\subsection*{Problem}

\textbf{Lecturer:} A two-input NAND gate is to be sized in a model of 28 nm fully depleted SOI at a supply of $V_{DD}=0.6$ V. Its reference is an inverter whose NMOS width is $W=200$ nm. The model has these assumed parameters:
\begin{itemize}
\item gate length $L=28$ nm for each transistor, set equal to the number in the node name;
\item NMOS threshold $V_T=0.3$ V;
\item critical field $E_c=0.01$ V/nm and saturation velocity $v_{sat}=100000$ m/s for electrons;
\item gate-to-channel capacitance per area $C_i=0.025$ F/m$^2$;
\item input capacitance per gate width $c_g=0.001$ fF/nm, the same for NMOS and PMOS;
\item equal-drive ratio $\mu=1.5$, the PMOS width divided by the NMOS width in an inverter that pulls up and down with equal saturation current at this supply.
\end{itemize}
The symbol $\mu$ denotes this width ratio and no mobility. Four things are asked.
\begin{enumerate}
\item[(a)] By what factor $k$ must the two series NMOS transistors be wider than $W$, so that the stack sinks the inverter's current?
\item[(b)] What is the logical effort $g$ of one NAND input?
\item[(c)] What follows if the stack is sized with a factor 2 instead?
\item[(d)] At what gate overdrive would $g$ fall to 1.05, with $E_c$, $L$ and $\mu$ held fixed?
\end{enumerate}

\textbf{Student:} Which effects are left out?

\textbf{Lecturer:} The threshold does not depend on the voltage between source and back gate, so there is no body effect. It does not depend on the drain voltage either. The capacitance of the node between the two NMOS transistors is left out, so both carry the same current at each moment. The shared diffusion has no resistance, and the saturation current does not grow with drain voltage beyond the onset of saturation. Drive means saturation current, with the conducting inputs at full supply.

\subsection*{Solution}

\textbf{Student:} I would start with $k=2$. Two equal resistors in series have twice the resistance, so each must be twice as wide. Why is that not the answer to (a)?

\textbf{Lecturer:} That argument takes the current as inversely proportional to channel length. Let us test this premise with the velocity law of the model. For a field $E$ along the channel,
\begin{equation}
v(E)=\frac{2v_{sat}E}{E+E_c}\quad (E\le E_c),\qquad v(E)=v_{sat}\quad (E\ge E_c).
\end{equation}
The two branches meet at $E=E_c$, where the first one gives $2v_{sat}E_c/(2E_c)=v_{sat}$. At low field the velocity is proportional to $E$, with mobility $2v_{sat}/E_c$.

\textbf{Student:} That law holds at a point. The stack has two separate transistors, each with its own source and drain. Must I not solve two devices?

\textbf{Lecturer:} You may, and we shall do so as a check. There is a shorter way. Let $\varphi$ be the channel potential measured from the grounded source of the lower transistor. Both gates are at $V_{DD}$ and both thresholds are equal, so the mobile charge per area at a point has magnitude $C_i(V-\varphi)$ in either transistor, with the overdrive
\begin{equation}
V=V_{DD}-V_T=0.6\ \mathrm{V}-0.3\ \mathrm{V}=0.300\ \mathrm{V}.
\end{equation}
The potential is the same on both sides of the shared diffusion, because that diffusion has no resistance. The current is the same too. Hence $n$ transistors of length $L$ in series obey the same equations as one transistor of length $nL$.

\textbf{Student:} Even though the velocity law is nonlinear?

\textbf{Lecturer:} Yes. The law relates velocity to field at one point, and the equation at that point contains no device length. The length enters when we integrate. For a stack of width $W_s$, current continuity reads
\begin{equation}
I=W_sC_i(V-\varphi)\,v(E).
\end{equation}
Divide by $W_sC_iv_{sat}$ and call the quotient $J$. It has the unit of a voltage:
\begin{equation}
J=\frac{I}{W_sC_iv_{sat}}=(V-\varphi)\frac{2E}{E+E_c}.
\end{equation}
Solving for the field gives
\begin{equation}
E=\frac{J\,E_c}{2(V-\varphi)-J}.
\end{equation}
The potential $\varphi$ rises from source to drain, so the denominator falls and $E$ rises. The field therefore reaches $E_c$ first at the drain end of the top transistor.

\textbf{Student:} And that is the onset of saturation?

\textbf{Lecturer:} It is, by the definition in this model. There the carriers move at $v_{sat}$, so continuity gives $J=V-\varphi_d$, where $\varphi_d$ is the potential at the drain end. Thus $\varphi_d=V-J$. Now use $dx=d\varphi/E$ and integrate over the whole length:
\begin{equation}
nE_cL=\int_0^{V-J}\left[\frac{2(V-\varphi)}{J}-1\right]d\varphi
=\frac{V^2-J^2}{J}-(V-J)=\frac{V^2}{J}-V.
\end{equation}
Hence
\begin{equation}
J=\frac{V^2}{V+nE_cL},\qquad
I=W_sC_iv_{sat}\,\frac{V^2}{V+nE_cL}.
\end{equation}

\textbf{Student:} This needs the output voltage to be at least $\varphi_d$. Is it?

\textbf{Lecturer:} At the start of the falling transition the output is at $V_{DD}$. Since $J>0$, we have $\varphi_d=V-J<V=V_{DD}-V_T<V_{DD}$. The stack is in saturation there, and so is the inverter's single transistor, which is the case $n=1$.

\textbf{Student:} Then I can set the currents equal. The inverter has width $W$ and $n=1$, and the stack has width $kW$.

\textbf{Lecturer:} Go ahead.

\textbf{Student:} The factors $W$, $C_i$, $v_{sat}$ and $V^2$ cancel:
\begin{equation}
\frac{k}{V+nE_cL}=\frac{1}{V+E_cL}
\quad\Longrightarrow\quad
k=\frac{V+nE_cL}{V+E_cL}=1+\frac{(n-1)E_cL}{V+E_cL}.
\end{equation}

\textbf{Lecturer:} Your factor 2 is contained in it. If $E_cL\gg V$, then $k\to n$, and the resistor argument holds. If $V\gg nE_cL$, then $k\to1$. Now the numbers.

\textbf{Student:} The critical voltage of one gate length is
\begin{equation}
E_cL=0.01\ \mathrm{V/nm}\times 28\ \mathrm{nm}=0.280\ \mathrm{V},
\end{equation}
and with $n=2$
\begin{equation}
k=\frac{0.300\ \mathrm{V}+0.560\ \mathrm{V}}{0.300\ \mathrm{V}+0.280\ \mathrm{V}}=1.48.
\end{equation}
Each series transistor is then
\begin{equation}
kW=1.48\times 200\ \mathrm{nm}=297\ \mathrm{nm}
\end{equation}
wide. But I have an objection from the other side. If carriers are velocity saturated, a longer channel should not slow them. Why is $k$ not 1?

\textbf{Lecturer:} Because the carriers reach $v_{sat}$ at the drain end, while elsewhere they move more slowly. Continuity gives the velocity at any point as
\begin{equation}
\frac{v}{v_{sat}}=\frac{J}{V-\varphi}.
\end{equation}
For the stack,
\begin{equation}
J=\frac{(0.300\ \mathrm{V})^2}{0.300\ \mathrm{V}+0.560\ \mathrm{V}}=0.105\ \mathrm{V}.
\end{equation}
At the grounded source, where $\varphi=0$, the ratio is $J/V=0.349$.

\textbf{Student:} And at the node between the transistors?

\textbf{Lecturer:} We need its potential $V_x$. Integrate the same expression over the lower transistor, from $\varphi=0$ to $V_x$:
\begin{equation}
E_cL=\frac{V^2-(V-V_x)^2}{J}-V_x
\quad\Longrightarrow\quad
V_x^2-(V+\varphi_d)V_x+JE_cL=0,
\end{equation}
with $\varphi_d=V-J$ as before.

\textbf{Student:} That quadratic has two roots. Which one do I take?

\textbf{Lecturer:} Put $V_x=V$ into the left side. It becomes
\begin{equation}
-V^2+J(V+E_cL)=-V^2\,\frac{E_cL}{V+2E_cL}<0,
\end{equation}
so $V$ lies between the two roots. The larger root would make the charge $C_i(V-V_x)$ negative. We take the smaller one:
\begin{equation}
V_x=\frac{V+\varphi_d-\sqrt{(V+\varphi_d)^2-4JE_cL}}{2}=0.0687\ \mathrm{V}.
\end{equation}
The velocity at this node is $J/(V-V_x)=0.452$ of $v_{sat}$. The lower transistor stays below velocity saturation along its whole length. For comparison, alone with a grounded source it would saturate at a drain voltage of
\begin{equation}
V-\frac{V^2}{V+E_cL}=\frac{VE_cL}{V+E_cL}=0.145\ \mathrm{V},
\end{equation}
which is larger than $V_x$.

\textbf{Student:} Now I want the check with two devices. The upper transistor has its source at $V_x$, so its overdrive is $V-V_x$, and it is in saturation.

\textbf{Lecturer:} Then the formula for one transistor applies to it, with $V$ replaced by $V-V_x$:
\begin{equation}
J_{up}=\frac{(V-V_x)^2}{V-V_x+E_cL}
=\frac{(0.231\ \mathrm{V})^2}{0.231\ \mathrm{V}+0.280\ \mathrm{V}}
=0.105\ \mathrm{V}.
\end{equation}
This equals the $J$ of the stack. The two widths are equal, so the two currents are equal, and the replacement by one channel of twice the length is confirmed.

\textbf{Student:} And the current itself?

\textbf{Lecturer:} For the inverter's NMOS,
\begin{equation}
I=WC_iv_{sat}\frac{V^2}{V+E_cL}=0.0776\ \mathrm{mA}.
\end{equation}
For the stack, $kWC_iv_{sat}J=0.0776$ mA. That settles (a).

\textbf{Student:} For (b) I need the PMOS widths. Two PMOS transistors are in parallel. Should I not halve them?

\textbf{Lecturer:} Consider one input that switches while the other stays high. The high input keeps its PMOS off, so one PMOS must supply the whole pull-up current. Its source is at $V_{DD}$, as in the inverter, so it needs the inverter's PMOS width,
\begin{equation}
\mu W=1.5\times 200\ \mathrm{nm}=300\ \mathrm{nm}.
\end{equation}
Logical effort is the input capacitance of one gate input divided by the input capacitance of an inverter with the same drive. One NAND input is connected to one NMOS gate and one PMOS gate.

\textbf{Student:} So
\begin{equation}
g=\frac{c_g(kW+\mu W)}{c_g(W+\mu W)}=\frac{k+\mu}{1+\mu}.
\end{equation}
The capacitances are
\begin{equation}
C_{NAND}=0.001\ \mathrm{fF/nm}\times(297\ \mathrm{nm}+300\ \mathrm{nm})=0.597\ \mathrm{fF},
\end{equation}
\begin{equation}
C_{inv}=0.001\ \mathrm{fF/nm}\times(200\ \mathrm{nm}+300\ \mathrm{nm})=0.500\ \mathrm{fF},
\end{equation}
and their ratio is
\begin{equation}
g=\frac{1.48+1.5}{1+1.5}=1.19.
\end{equation}

\textbf{Lecturer:} That is the answer to (b). Read it in the other direction as well. If the NAND is scaled down until its input capacitance equals that of the inverter, all its widths shrink by the factor $1/g$, and its current shrinks with them. It then delivers $1/g=0.838$ of the inverter's current.

\textbf{Student:} I still feel safer with the factor 2. The stack would be stronger than needed, and what is wrong with that?

\textbf{Lecturer:} Work out the price. That is part (c).

\textbf{Student:} With the stack twice as wide as the inverter's NMOS, the input capacitance relative to the inverter is
\begin{equation}
\frac{2+\mu}{1+\mu}=\frac{2+1.5}{1+1.5}=1.40.
\end{equation}
Compared with the stack of width $kW$, each input has
\begin{equation}
\frac{2+\mu}{k+\mu}=1.17
\end{equation}
times the capacitance. The pull-down current is proportional to the stack width, so it is $2/k=1.35$ times the inverter's current.

\textbf{Lecturer:} And the pull-up current?

\textbf{Student:} It is unchanged, because the PMOS width is unchanged. So the rising output gains nothing, while the preceding stage must charge more capacitance.

\textbf{Lecturer:} Right. There is a second consequence. The ratio 1.40 is not the logical effort of that gate for equal rising and falling drive, because its two drives differ. For the pull-down, the fair reference is an inverter with the same pull-down current. It is larger than ours by the factor $2/k$ in all widths, so the effort for the falling output is
\begin{equation}
g_{fall}=\frac{2+\mu}{(2/k)(1+\mu)}=1.04.
\end{equation}
For the rising output the reference is the original inverter, and $g_{rise}=1.40$.

\textbf{Student:} So the falling output does improve. The effort $g_{fall}$ is below the 1.19 from (b).

\textbf{Lecturer:} It does, and the rising output pays for it, since 1.40 is above 1.19. The value from (b) belongs to the gate whose two drives are equal.

\textbf{Student:} One more objection. In strong velocity saturation $g$ is supposed to approach 1. The channel here is 28 nm long. Why are we not there?

\textbf{Lecturer:} Because the length by itself does not decide it. Subtract 1 from $g$ and insert $k$:
\begin{equation}
g-1=\frac{k-1}{1+\mu}=\frac{(n-1)E_cL}{(1+\mu)(V+E_cL)}.
\end{equation}
This goes to zero when $E_cL/V\to0$ at fixed $n$. The comparison is between $E_cL$ and the overdrive. In our model $E_cL/V=0.933$, and a low supply makes $V$ small. Part (d) puts a number on it.

\textbf{Student:} With $n=2$ I solve for the overdrive:
\begin{equation}
V^{*}=E_cL\left[\frac{1}{(1+\mu)(g-1)}-1\right].
\end{equation}
For $g=1.05$,
\begin{equation}
V^{*}=0.280\ \mathrm{V}\times\left[\frac{1}{(1+1.5)(1.05-1)}-1\right]=1.96\ \mathrm{V}.
\end{equation}
That is more than the whole supply of 0.6 V.

The model's $g$ for $n=2$ is compared here with the long-channel value 1.40 and the limit $g\to1$, as the overdrive varies at fixed $E_cL=0.280$ V and $\mu=1.5$. The curve leaves the long-channel value at $V=0$ and falls towards 1. At our overdrive of 0.300 V it is well away from both, and it comes down to 1.05 only at $V^{*}$.

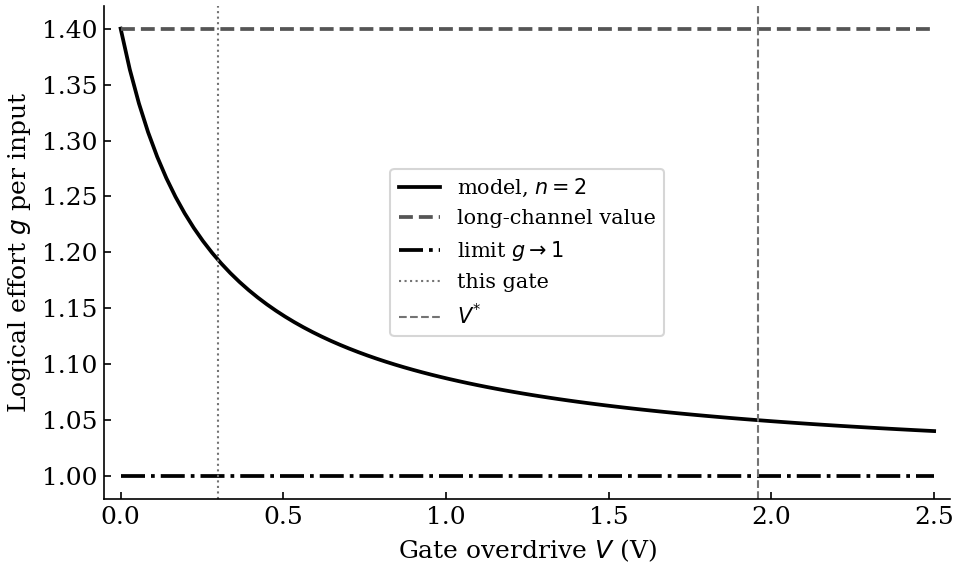

\textbf{Lecturer:} So the limit $g\to1$ cannot stand in for the formula in this gate. The long-channel value 1.40 cannot either, because it lies above the computed 1.19. Collect the results.

\textbf{Student:} For the model at 0.6 V:
\begin{itemize}
\item[(a)] $k=1.48$, so each series NMOS is 297 nm wide and each PMOS 300 nm.
\item[(b)] $g=1.19$ per input.
\item[(c)] A factor 2 raises the input capacitance by the factor 1.17 and the pull-down current by the factor 1.35, with the pull-up current unchanged.
\item[(d)] $g=1.05$ would require an overdrive of 1.96 V.
\end{itemize}